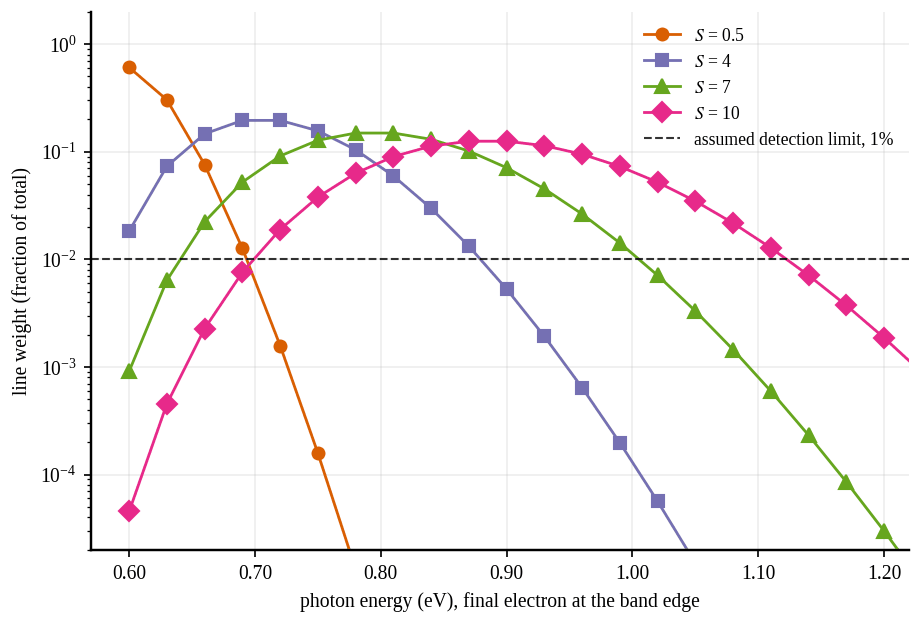

**Choosing a donor whose thermal ionization energy can be read from absorption.** A deep donor in a semiconductor can lose its electron to light or to heat. The thermal ionization energy $E_{\rm th}$, which compares the relaxed crystal before and after the loss, governs how many donors are ionized in equilibrium. Light acts before the atoms can move, and usually leaves the lattice vibrating. The Huang–Rhys factor $S$ is the mean number of vibrational quanta (phonons) created in this way.

The figure shows a model donor at zero temperature, with round parameters that describe no particular material: $E_{\rm th}=0.60$ eV and phonons of 0.03 eV. Each marker is one absorption line; the connecting curves only guide the eye. The leftmost marker of each colour is the zero-phonon line, in which the photon supplies exactly $E_{\rm th}$. Changing $S$ leaves its energy alone but alters its share of the absorption, which is $e^{-S}$.

**Choice of material.** If the first detectable line is to give $E_{\rm th}$ directly, the leftmost marker must lie above the dashed line. Two of the four donors pass. The boundary between passing and failing follows from $e^{-S}=0.01$, so $S=\ln 100\approx4.6$.

**Cost of a poor choice.** For $S=10$, count the magenta diamonds below the dashed line on the left-hand side. Each hidden line moves the apparent onset up by one phonon, and the four together by 0.12 eV. Using that onset as $E_{\rm th}$ at 300 K, where $kT=0.0259$ eV, would make the predicted ratio of ionized to neutral donors too small by a factor of $e^{0.12/0.0259}\approx100$, for a given Fermi level. The same count on the green curve gives half the energy error, and a factor of only about 10.

**Choice of sensitivity.** If the donor is fixed, the detection limit has to be lowered to its leftmost marker. A tenfold improvement, to $10^{-3}$, raises the largest usable $S$ by only $\ln 10\approx2.3$, to about 6.9. The green donor still fails, though its first triangle shows how narrowly. The magenta donor needs a limit about 200 times finer than the one drawn.

**Choice of temperature.** The sample should be cold enough for $kT$ to be far below the phonon energy. In a warm crystal, vibrations already present can supply part of the energy, and absorption begins below $E_{\rm th}$.

These rules apply to electrons that arrive exactly at the band edge. In a complete photoionization spectrum, electrons also carry kinetic energy into the band, which adds a continuum above each line. The 1% criterion must then be replaced by a fit that includes this continuum.